# Uniform convergence of upwinding on a Shishkin mesh

## 1. Problem, mesh, scheme

**Continuous problem.** For $0<\varepsilon\le 1$,

$$Lu:=-\varepsilon u''-b\,u'=f\ \text{ on }(0,1),\qquad u(0),\,u(1)\ \text{given},$$

with $b,f\in C^1[0,1]$ and $b\ge\beta>0$. The layer sits at $x=0$.

**Ion transport in an oxide.** Model: dilute Na$^+$ ions in an SiO$_2$ film of thickness $d$, under a uniform fixed field of magnitude $V/d$ pointing towards $x=0$. The ions' own charge is left out of the field. Mobility $\mu$ and diffusivity $D$ are constant, with $D/\mu=k_BT/q$. The steady balance of drift, diffusion and a volume source, with length in units of $d$, is $Lu=f$ with

$$b=\beta=1,\qquad \varepsilon=\frac{k_BT}{qV}.$$

**Mesh.** $N\ge4$ is even, and

$$t=\min\left(\tfrac12,\ \frac{2\varepsilon\ln N}{\beta}\right).$$

$[0,t]$ holds $N/2$ cells of width $h=2t/N$; $[t,1]$ holds $N/2$ cells of width $H=2(1-t)/N$. So $h\le H\le 2/N$. In both branches of the minimum

$$\frac{h}{\varepsilon}\le\frac{4\ln N}{\beta N}. \tag{1}$$

Notation: nodes $x_i$, cells $I_i=[x_{i-1},x_i]$ of width $h_i$, and $\hbar_i=(h_i+h_{i+1})/2$ (a mesh width, not Planck's constant).

**Scheme.** With $D^+y_i=(y_{i+1}-y_i)/h_{i+1}$ and $D^-y_i=(y_i-y_{i-1})/h_i$,

$$L^Ny_i:=-\varepsilon\,\frac{D^+y_i-D^-y_i}{\hbar_i}-b_iD^+y_i,\qquad L^NU_i=f_i\quad(0<i<N),$$

and $U=u$ at both ends.

**Theorem.**
$$\max_i|U_i-u(x_i)|\le C\,\frac{\ln N}{N},$$
with $C$ independent of $\varepsilon$ and $N$.

Below, $C$ may change from line to line. It depends on $\beta$, the $C^1$ norms of $b$ and $f$, and the boundary values. $\|\cdot\|$ is the maximum norm, and $B(x)=\int_0^xb\,ds$.

## 2. Route A: splitting, comparison and barriers

**A1. Split the solution.** Let $v$ solve $Lv=f$ with $v(1)=u(1)$ and $v'(0)=-f(0)/b(0)$. Put $p=v'$. Then

$$\varepsilon p'+bp=-f .$$

Whenever $|p|>\|f\|/\beta$, this equation makes $|p|$ decrease. Since $|p(0)|\le\|f\|/\beta$, the bound $|p|\le\|f\|/\beta$ holds throughout.

The starting value gives $p'(0)=0$. Differentiating, $g=p'$ obeys

$$\varepsilon g'+bg=-f'-b'p,\qquad g(0)=0,$$

so the same argument bounds $g$, and the equation then bounds $\varepsilon g'$:

$$|v|+|v'|+|v''|+\varepsilon|v'''|\le C. \tag{2}$$

The rest $w=u-v$ has $Lw=0$ and $w(1)=0$, hence $w'(x)=w'(0)\,e^{-B(x)/\varepsilon}$. Integration over $(0,1)$ gives

$$-w(0)=w'(0)\int_0^1e^{-B/\varepsilon}dx,\qquad \int_0^1e^{-B/\varepsilon}dx\ \ge\ \frac{\varepsilon}{\|b\|}\left(1-e^{-\|b\|}\right).$$

As $w(0)=u(0)-v(0)$ is bounded, $|w'(0)|\le C/\varepsilon$. Integrating $w'$ from $x$ to 1, and differentiating $\varepsilon w''=-bw'$ once,

$$|w^{(k)}(x)|\le C\varepsilon^{-k}e^{-\beta x/\varepsilon},\qquad k=0,1,2,3. \tag{3}$$

**A2. Comparison principle.** If $L^Ny_i\ge0$ inside and $y\ge0$ at both ends, then $y\ge0$. Suppose not. Let $i$ be the last index at which the negative minimum is taken. Then $D^+y_i>0$ and $D^-y_i\le0$, so $L^Ny_i<0$, a contradiction. The principle holds on any consecutive set of nodes, and it makes the scheme uniquely solvable.

Split $U=V+W$ with $L^NV=f$, $L^NW=0$, $V=v$ and $W=w$ at both ends.

**A3. Smooth part.** The second difference is a weighted mean of the second derivative. With the hat function $\phi_i$ of node $i$,

$$\frac{D^+y_i-D^-y_i}{\hbar_i}=\frac1{\hbar_i}\int_{x_{i-1}}^{x_{i+1}}\phi_i\,y''\,dx,\qquad \int\phi_i\,dx=\hbar_i. \tag{4}$$

So (2) gives $|L^N(V-v)_i|=|Lv(x_i)-L^Nv_i|\le C/N$. Since $L^N(1-x_i)=b_i\ge\beta$, comparison with a multiple of $(1-x_i)/N$ yields

$$|V_i-v(x_i)|\le C/N.$$

**A4. Discrete layer function.** Let

$$S_0=1,\qquad S_i=\prod_{j=1}^i\left(1+\frac{\beta h_j}{2\varepsilon}\right)^{-1}.$$

Then $D^+S_i=-\dfrac{\beta}{2\varepsilon}S_{i+1}$ and $D^-S_i=-\dfrac{\beta}{2\varepsilon}S_i$, hence

$$L^NS_i=\frac{\beta}{2\varepsilon}\,S_{i+1}\left(b_i-\frac{\beta}{2}\,\frac{h_{i+1}}{\hbar_i}\right)\ge0, \tag{5}$$

because $h_{i+1}\le2\hbar_i$. Where $h_i=h_{i+1}$, (5) gives $L^NS_i\ge\dfrac{\beta^2}{4\varepsilon}S_{i+1}$.

**A5. Layer part on $[t,1]$, case $t<\frac12$.** Comparison gives $|W_i|\le|w(0)|\,S_i$. Here $\beta h/(2\varepsilon)=2\ln N/N$. With $\ln(1+z)\ge z-z^2/2$ for $z\ge0$,

$$S_{N/2}=\left(1+\frac{2\ln N}{N}\right)^{-N/2}\le\frac1N\exp\left(\frac{\ln^2N}{N}\right)\le\frac{e^{4/e^2}}{N}. \tag{6}$$

The last step uses the maximum of $\ln^2N/N$ over $N\geq 1$, taken at $N=e^2$. $S_i$ decreases with $i$, and (3) gives $|w|\le CN^{-2}$ on $[t,1]$. So $|W_i-w(x_i)|\le C/N$ for $i\ge N/2$.

**A6. Layer part on the fine cells.** For $0<i<N/2$, Taylor's theorem, (3) and (4) give

$$|L^N(W-w)_i|=|L^Nw_i-Lw(x_i)|\le C\,\frac{h}{\varepsilon^2}\,e^{-\beta x_{i-1}/\varepsilon}.$$

From $1+z\le e^z$, $S_{i+1}\ge e^{-\beta x_{i+1}/(2\varepsilon)}$. Therefore

$$e^{-\beta x_{i-1}/\varepsilon}\le e^{-\beta x_{i-1}/(2\varepsilon)}\le e^{\beta h/\varepsilon}S_{i+1}\le N^{4/N}S_{i+1}\le C\,S_{i+1}.$$

With the lower bound after (5), the right side of the consistency estimate is at most $C(h/\varepsilon)\,L^NS_i$. The error is 0 at $i=0$ and at most $C/N$ at $i=N/2$. Comparison with $C/N+C(h/\varepsilon)S_i$ and (1) give

$$|W_i-w(x_i)|\le C\left(\frac1N+\frac h\varepsilon\right)\le C\,\frac{\ln N}{N}.$$

If $t=\frac12$, the mesh is uniform. The same estimate then holds at every interior node, with zero error at both ends. Adding A3 proves the theorem. $\square$

## 3. Route B: summed fluxes

This route keeps $u$ whole and solves the error equation as a first-order recursion.

**B1. First derivative.** Integrating $\varepsilon u''+bu'=-f$ once,

$$u'(x)=u'(0)\,e^{-B(x)/\varepsilon}-\frac1\varepsilon\int_0^xf(s)\,e^{-(B(x)-B(s))/\varepsilon}ds.$$

Since $B(x)-B(s)\ge\beta(x-s)$, the last term is at most $\|f\|/\beta$ in size. Integrating over $(0,1)$, and using $B(x)\le\|b\|x$ to bound the integral of $e^{-B/\varepsilon}$ below by a fixed multiple of $\varepsilon$, gives $|u'(0)|\le C/\varepsilon$. So

$$|u'(x)|\le C\left(1+\varepsilon^{-1}e^{-\beta x/\varepsilon}\right),\qquad \int_0^1|u'|\,dx\le C. \tag{7}$$

**B2. Consistency error as a difference plus a remainder.** Let $\tau_i=f_i-L^Nu_i$ and $F=bu'+f=-\varepsilon u''$. Define

$$r_i=\frac1{h_i}\int_{I_i}(x-x_{i-1})\,F(x)\,dx.$$

$D^-u_i$ is the mean of $u'$ over $I_i$. Inserting $\varepsilon u'(x)=\varepsilon u'(x_i)+\int_x^{x_i}F\,ds$ and averaging gives $\varepsilon D^-u_i=\varepsilon u'(x_i)+r_i$. Likewise $\varepsilon D^+u_i=\varepsilon u'(x_{i+1})+r_{i+1}$. Subtracting,

$$\varepsilon(D^+u_i-D^-u_i)=-\int_{I_{i+1}}F\,dx+r_{i+1}-r_i .$$

Hence

$$\hbar_i\tau_i=r_{i+1}-r_i+s_i, \tag{8}$$

$$s_i=(\hbar_i-h_{i+1})(b_iD^+u_i+f_i)-\int_{I_{i+1}}\left[(b-b_i)u'+f-f_i\right]dx .$$

**B3. Stability.** Let $E_i=U_i-u(x_i)$ and $g_i=D^-E_i$. As $L^NE_i=\tau_i$, the quantity $G_i=\varepsilon g_i+r_i$ satisfies

$$G_{i+1}-G_i+\hbar_ib_i\,g_{i+1}=-s_i. \tag{9}$$

Write $R=\max_i|r_i|$ and $Q=\sum_{i=1}^{N-1}|s_i|$.

First take the solution $\hat E$ of (9) with $\hat E_0=0$ and $\hat g_1=0$, so $\hat G_1=r_1$. With $\kappa_i=\hbar_ib_i/\varepsilon$, (9) reads

$$\hat G_{i+1}=\frac{\hat G_i+\kappa_ir_{i+1}-s_i}{1+\kappa_i}.$$

By induction $|\hat G_i|\le R+\sum_{k<i}|s_k|\le R+Q$.

Next solve (9) for $\hat g_{i+1}$, multiply by $h_{i+1}$ and sum:

$$\hat E_m=-\sum_{i=1}^{m-1}\rho_i\left(\hat G_{i+1}-\hat G_i+s_i\right),\qquad \rho_i=\frac{h_{i+1}}{\hbar_ib_i}\le\frac2\beta .$$

The ratio $h_{i+1}/\hbar_i$ is 1 except possibly at $i=N/2$. The two differences of $\rho$ that involve this index are at most $2/\beta$ each. The others sum to at most $\|b'\|/\beta^2$. Summation by parts therefore gives

$$|\hat E_m|\le\left(\frac{10}{\beta}+\frac{\|b'\|}{\beta^2}\right)(R+Q).$$

Last, restore the right end value. Let $z$ solve $L^Nz=0$, $z_0=0$, $z_N=1$. Its slopes obey

$$D^-z_{i+1}=\frac{D^-z_i}{1+\kappa_i},$$

so all have one sign. Thus $z$ exists, is unique, and satisfies $0\le z_i\le1$. Since $E=\hat E-\hat E_Nz$,

$$\max_i|E_i|\le2\left(\frac{10}{\beta}+\frac{\|b'\|}{\beta^2}\right)(R+Q). \tag{10}$$

**B4. Cell integrals.** Put $M=\max_i\int_{I_i}(1+|u'|)\,dx$. The definition of $r_i$ gives $R\le CM$.

In $s_i$ the first term vanishes except possibly at $i=N/2$. There $|\hbar_i-h_{i+1}|\le h_{i+1}/2$, so that term is at most $CM$. The integral terms sum to at most

$$\frac2N\int_0^1\left(\|b'\|\,|u'|+\|f'\|\right)dx\le\frac CN .$$

Hence $R+Q\le C(M+1/N)$. By (7) and (1), a fine cell contributes to $M$ at most $C(h+h/\varepsilon)\le C\ln N/N$. If $t=\frac12$, this covers every cell. If $t<\frac12$, a coarse cell contributes at most

$$C\left(H+e^{-\beta t/\varepsilon}\right)=C\left(H+N^{-2}\right)\le\frac CN .$$

Insertion in (10) proves the theorem. $\square$

## 4. The oxide model in numbers

Take $T=$ 500 K and biases of 2 V and 20 V. The scaled source is an assumed constant $f=\sigma=$ 1. The assumed end values are $u(0)=0$ (collecting interface) and $u(1)=1$ (reservoir). Then

$$u(x)=(1+\sigma)\,\zeta(x)-\sigma x,\qquad \zeta(x)=\frac{1-e^{-x/\varepsilon}}{1-e^{-1/\varepsilon}} .$$

The scheme reproduces the linear term, so $U_i=(1+\sigma)z_i-\sigma x_i$ with $z$ from B3, and

$$E_i=(1+\sigma)\left(z_i-\zeta(x_i)\right).$$

For $t<\frac12$, put $q=(1+h/\varepsilon)^{-1}$, $r=(1+H/\varepsilon)^{-1}$ and $m=\left(1+\frac{h+H}{2\varepsilon}\right)^{-1}$. Summing the slopes gives, up to the common factor that makes $z_N=1$,

$$z_i\propto(\varepsilon+h)(1-q^i),\qquad i\le N/2,$$

$$z_i\propto(\varepsilon+h)(1-q^{N/2})+(\varepsilon+H)\,q^{N/2-1}m\left(1-r^{\,i-N/2}\right),\qquad i\ge N/2.$$

| Bias (V) | $\varepsilon$ | $N$ | $\max_i\lvert E_i\rvert$ | $\max_i\lvert E_i\rvert\,N/\ln N$ |
|---|---|---|---|---|
| 2 | 0.0215 | 16 | 0.208 | 1.20 |
| 2 | 0.0215 | 32 | 0.136 | 1.25 |
| 2 | 0.0215 | 64 | 0.0868 | 1.34 |
| 20 | 0.00215 | 16 | 0.216 | 1.24 |
| 20 | 0.00215 | 32 | 0.138 | 1.27 |
| 20 | 0.00215 | 64 | 0.0872 | 1.34 |

Between the two biases the maximum error differs by 3.4 % at $N=$ 16 and by 0.49 % at $N=$ 64.

**The logarithm is needed.** Let $N\to\infty$ with $4\varepsilon\ln N<1$, so that $t<\frac12$. Put $a=h/\varepsilon=4\ln N/N$ and $y=x_i/\varepsilon$. Since $q^{N/2}=O(N^{-2})$ and $(\varepsilon+H)m\le2\varepsilon$, the common factor is $(\varepsilon+h)^{-1}(1+O(N^{-2}))$. On the fine cells

$$\frac{E_i}{1+\sigma}=e^{-y}-(1+a)^{-y/a}+O(N^{-2})=-\frac a2\,y\,e^{-y}+O(a^2)$$

for bounded $y$. At the node nearest to $x=\varepsilon$, $y\to1$ and

$$|E_i|\,\frac{N}{\ln N}\to\frac{2(1+\sigma)}{e}.$$

For the model this limit is 1.47; every entry in the last column lies below it. A bound $C/N$ uniform in $\varepsilon$ is therefore impossible on this mesh.

The scaled error $|E_i|\,N/\ln N$ on the fine cells is compared with its limit $2(1+\sigma)\,y\,e^{-y}$ for $N=$ 16, 64 and 256, at 20 V, 500 K and $\sigma=$ 1; the closed formula for $z_i$ is drawn for continuous $i$. As $N$ grows, the peak rises towards the maximum of the limit curve, 1.47 at $y=1$.

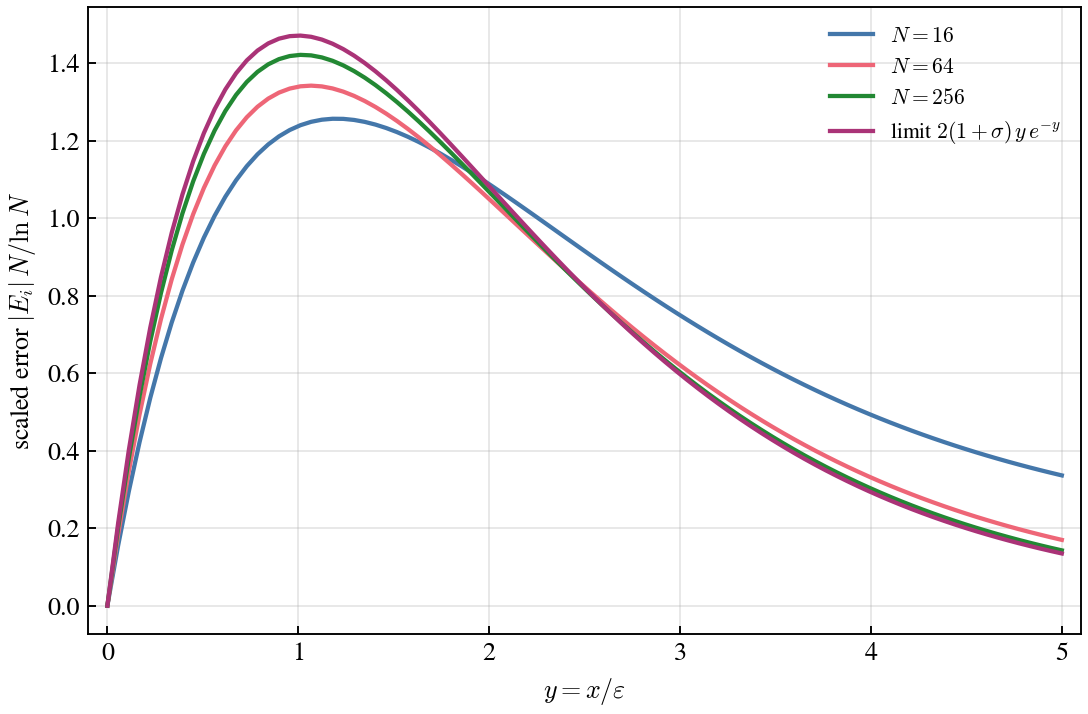

## 5. What each route assumes

**Both routes:** $b,f\in C^1[0,1]$, $b\ge\beta>0$, $0<\varepsilon\le1$, even $N\ge4$, bounded Dirichlet data, and the difference for $u'$ taken on the side from which the drift comes.

**Route A**

- Uses the sign structure of the scheme, through the comparison principle.
- Needs the splitting $u=v+w$, with bounds on derivatives up to the third.
- Uses the factor 2 in $t$ to get $S_{N/2}\le C/N$. With $t=\varepsilon\ln N/\beta$ instead, $1+z\le e^z$ gives $S_{N/2}\ge N^{-1/2}$, and this barrier no longer yields the theorem.

**Route B**

- Uses the three-point form of the scheme, which turns the error equation into a recursion for slopes.
- Needs a pointwise bound on $u'$ alone, and no splitting.
- Uses the bounded variation of $h_{i+1}/(\hbar_ib_i)$, which a mesh with one change of width provides.
- Also closes with $t=\min(\frac12,\varepsilon\ln N/\beta)$: the coarse-cell layer term becomes $N^{-1}$, and $h/\varepsilon\le2\ln N/(\beta N)$.